\section*{Comments on the interface contact sum rule}

\textbf{Beside the result.} Electrons fill the half-space $z>0$ behind a hard wall at $z=0$. Let $e>0$, let $V(z)$ be the electrostatic potential energy of an electron, and let $\varepsilon$ be the absolute permittivity, uniform for $z>0$. Subband $i$ has a real normalised function $\psi_i$, a confinement mass $m_i$ and a sheet density $N_i$ that counts all its spins and valleys. With $N_s=\sum_i N_i$ and a depletion charge $-eN_d$ per area, the claim is
\begin{equation}
\sum_i N_i f_i=\frac{e^2N_s}{\varepsilon}\left(N_d+\frac{N_s}{2}\right),
\qquad f_i=\frac{\hbar^2|\psi_i'(0)|^2}{2m_i}.
\label{eq:rule}
\end{equation}
The premises are the Hartree approximation, $\psi_i(0)=0$, bound states that vanish with their slopes deep in the layer, depletion charge that begins behind the electrons, and zero field behind that charge.

\textbf{Beside ``the subband equation''.} In Si(001) a principal axis of each conduction ellipsoid lies along $z$. The in-plane motion therefore separates and adds a constant to the energy. What remains is
\begin{equation}
-\frac{\hbar^2}{2m_i}\psi_i''+(V+\Delta_i-E_i)\psi_i=0 ,
\label{eq:schr}
\end{equation}
where $E_i$ is the subband edge and $\Delta_i$ the valley edge, which uniform strain may shift. The mass $m_i$ is the longitudinal mass $m_l$ for $\Delta_2$ and the transverse mass $m_t$ for $\Delta_4$. Both ladders share the same $V$.

\textbf{Beside ``multiply by the slope''.} Multiplying \eqref{eq:schr} by $2\psi_i'$ turns both terms into derivatives of squares:
\begin{equation}
-\frac{\hbar^2}{2m_i}\frac{d}{dz}(\psi_i')^2+(V+\Delta_i-E_i)\frac{d}{dz}\psi_i^2=0 .
\end{equation}
Integrate from the wall to a depth where $\psi_i$ and $\psi_i'$ have vanished. The first term gives $+\hbar^2\psi_i'(0)^2/(2m_i)$, because its surviving limit is the lower one. Integrate the second by parts. Its boundary term vanishes at the wall because $\psi_i(0)=0$, and deep in the layer because the state is bound. The constants $\Delta_i$ and $E_i$ have no derivative, so
\begin{equation}
f_i=\int_0^\infty \psi_i^2\,\frac{dV}{dz}\,dz .
\label{eq:contact}
\end{equation}
This is a force balance. The potential pushes the electron towards the wall with mean force $f_i$, and the wall pushes back with the same force. Neither the mass nor the strain offset appears explicitly on the right side.

\textbf{Beside ``by Poisson's equation''.} Write $n=\sum_iN_i\psi_i^2$ for the electron density and $n_A$ for the density of ionised acceptors. The charge density is $-e(n+n_A)$, and $V$ is $-e$ times the electric potential. The two minus signs and the one in Poisson's equation leave
\begin{equation}
V''=-\frac{e^2}{\varepsilon}(n+n_A).
\end{equation}
Integrate from the field-free region behind the depletion charge back to $z$. At every $z$ where electrons are present, the whole depletion charge lies behind, and
\begin{equation}
V'(z)=\frac{e^2}{\varepsilon}\left[N_d+\int_z^\infty n(z')\,dz'\right].
\label{eq:field}
\end{equation}
Neither the gate charge nor the permittivity on the far side of the wall appears, since the integration never crosses the wall.

\textbf{Beside the factor one half.} Multiply \eqref{eq:contact} by $N_i$ and sum. Choose a plane $z=b$ between the electrons and the depletion charge. For $0<z<b$ one has $n=-\varepsilon V''/e^2$, hence
\begin{equation}
\sum_iN_if_i=\int_0^b nV'\,dz=-\frac{\varepsilon}{e^2}\int_0^bV'V''\,dz
=\frac{\varepsilon}{2e^2}\left[V'(0)^2-V'(b)^2\right].
\end{equation}
Equation \eqref{eq:field} supplies $V'(0)=e^2(N_d+N_s)/\varepsilon$ and $V'(b)=e^2N_d/\varepsilon$. Therefore
\begin{equation}
\sum_iN_if_i=\frac{e^2}{2\varepsilon}\left[(N_d+N_s)^2-N_d^2\right]
=\frac{e^2N_s}{\varepsilon}\left(N_d+\frac{N_s}{2}\right),
\end{equation}
which is \eqref{eq:rule}. The mean force per electron is the arithmetic mean of the forces at the front and at the back of the electron layer.

\textbf{Beside ``for any occupations and temperature''.} The $N_i$ entered as fixed weights. No derivative with respect to them was taken, and no distribution function was used. Temperature changes the $N_i$, then $V$, then each $\psi_i$. The sum stays fixed as long as $N_s$, $N_d$ and $\varepsilon$ do, provided that the same $N_i$ and $\psi_i$ generate $V$.

\textbf{Beside ``depletion charge beyond the electrons''.} If acceptors overlap the electrons, the charge behind $z$ is smaller than $N_d$ by the part already passed. Equation \eqref{eq:contact} then gives
\begin{equation}
\sum_iN_if_i=\frac{e^2}{\varepsilon}\left[N_s\left(N_d+\frac{N_s}{2}\right)
-\int_0^\infty n(z)\int_0^z n_A(z')\,dz'\,dz\right].
\end{equation}
For a uniform $n_A$ throughout the electron layer, the last integral is $n_AN_s\bar z$, with $\bar z$ the mean electron depth.

\textbf{Beside ``Hartree''.} Add to $V$ a potential $v(n(z))$, common to all subbands, with $v$ smooth for $n\ge0$. The sum gains $\int n\,v'(n)\,n'\,dz$. With $G'(n)=n\,v'(n)$ this is the change of $G$ between two ends at which $n=0$, so it vanishes. Such a local term leaves \eqref{eq:rule} intact.

\textbf{Beside the numbers.} Take a model Si(001) layer at 77 K with $N_d=$ 10¹² cm$^{-2}$, a density 6 × 10¹¹ cm$^{-2}$ in the lowest $\Delta_2$ subband and 4 × 10¹¹ cm$^{-2}$ in the lowest $\Delta_4$ subband. The masses are assumed: $m_l=$ 0.92 and $m_t=$ 0.19 free-electron masses $m_0$. The relative permittivity 11.7 is a compiled value for 300 K (Ioffe Institute), assumed here to hold at the layer temperature.

A box of length $L=$ 12 nm is divided into $N=L/s$ steps of $s=$ 0.5 nm; its far end stands for the depth where the states have vanished. At $z_j=js$ the unknowns are $a_{ij}=\sqrt{s}\,\psi_i(z_j)$, with $\sum_ja_{ij}^2=1$. Expansion in the sines that vanish at both ends replaces $-s^2d^2/dz^2$ by the matrix
\begin{equation}
K_{jl}=\frac{2}{N}\sum_{k=1}^{N-1}\left(\frac{\pi k}{N}\right)^2
\sin\frac{\pi kj}{N}\,\sin\frac{\pi kl}{N}.
\end{equation}
Integrating \eqref{eq:field} from $V(0)=0$, with sums in place of integrals, gives
\begin{equation}
V(z_j)=\frac{e^2s}{\varepsilon}\left[N_dj+\sum_iN_i\sum_{l=1}^{N-1}a_{il}^2\min(j,l)\right].
\end{equation}
The start is a straight potential of slope $e^2(N_d+N_s/2)/\varepsilon$. Its states generate a new $V$, and the cycle is run three times. The last cycle moves each lowest level by less than one percent. Differentiating the sine expansion at the wall and summing over $k$ yields
\begin{equation}
\psi_i'(0)=\frac{\pi}{L\sqrt{s}}\sum_{j=1}^{N-1}(-1)^{j+1}a_{ij}\cot\frac{\pi j}{2N}.
\end{equation}

The wall forces are $f=$ 24.6 meV/nm for $\Delta_2$ and 20.3 meV/nm for $\Delta_4$. The lighter confinement mass has the smaller force here. The weighted mean is 22.9 meV/nm, while the right side of \eqref{eq:rule} divided by $N_s$ is 23.2 meV/nm. The two agree within two percent. The right side itself is a pressure of 3.72 × 10⁴ Pa.

The plot below shows $\psi_i^2$ for the lowest state of each ladder after the last cycle, with straight lines joining the grid values, at $N_d=$ 10¹² cm$^{-2}$ and subband densities of 6 × 10¹¹ cm$^{-2}$ in $\Delta_2$ and 4 × 10¹¹ cm$^{-2}$ in $\Delta_4$. The $\Delta_4$ state, with the lighter confinement mass, reaches deeper into the layer. There \eqref{eq:field} gives a weaker force, so its average in \eqref{eq:contact} is smaller.

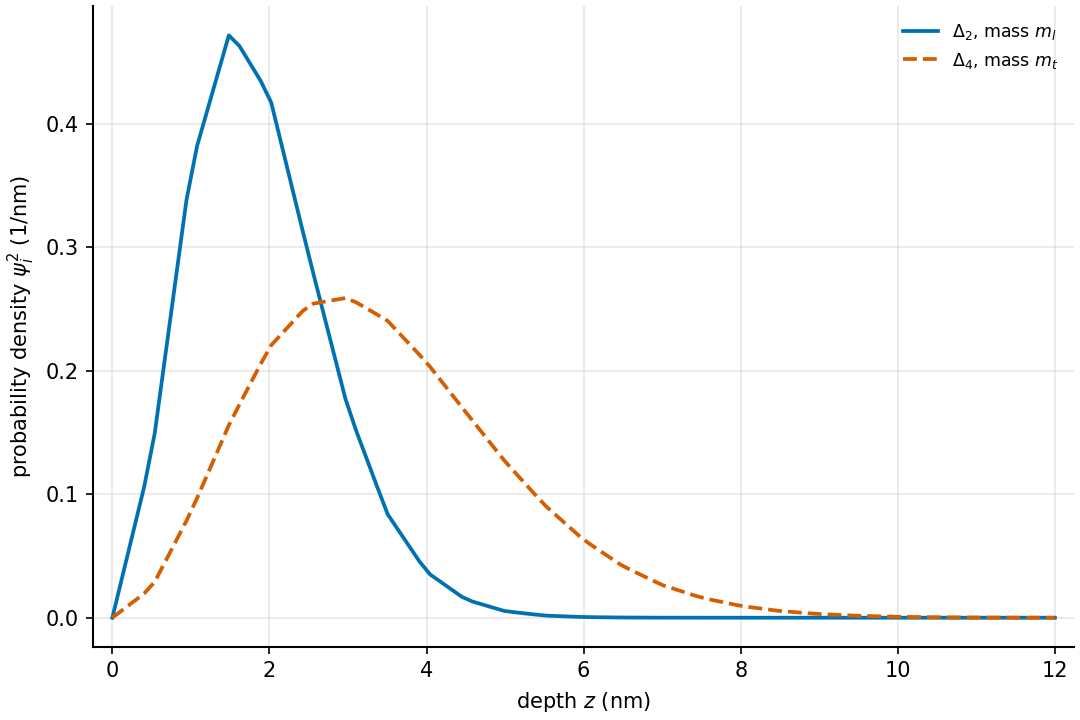

The temperature fixes the strain offset that permits these densities. A subband with $g_i$ valleys and in-plane density-of-states mass $m_{d,i}$ has, per area and energy, $D_i=g_im_{d,i}/(\pi\hbar^2)$ states, spin included. Integrating the Fermi function over this constant density and solving for the chemical potential $\mu$ gives
\begin{equation}
\mu-E_i=k_BT\,x_i,\qquad x_i=\ln\left(e^{N_i/(D_ik_BT)}-1\right).
\end{equation}
For $\Delta_2$, $g=2$ and $m_d=m_t$; for $\Delta_4$, $g=4$ and $m_d=\sqrt{m_lm_t}$. Let $\epsilon_2$ and $\epsilon_4$ be the lowest levels measured from their own valley edges. A common $\mu$ requires
\begin{equation}
\Delta_4-\Delta_2=\epsilon_2-\epsilon_4+k_BT(x_2-x_4),
\end{equation}
which is −28 meV: the $\Delta_4$ valley edge lies below the $\Delta_2$ edge. At the same $\mu$ the second subbands of the two ladders would together hold less than one percent of $N_s$, consistent with keeping one subband in each.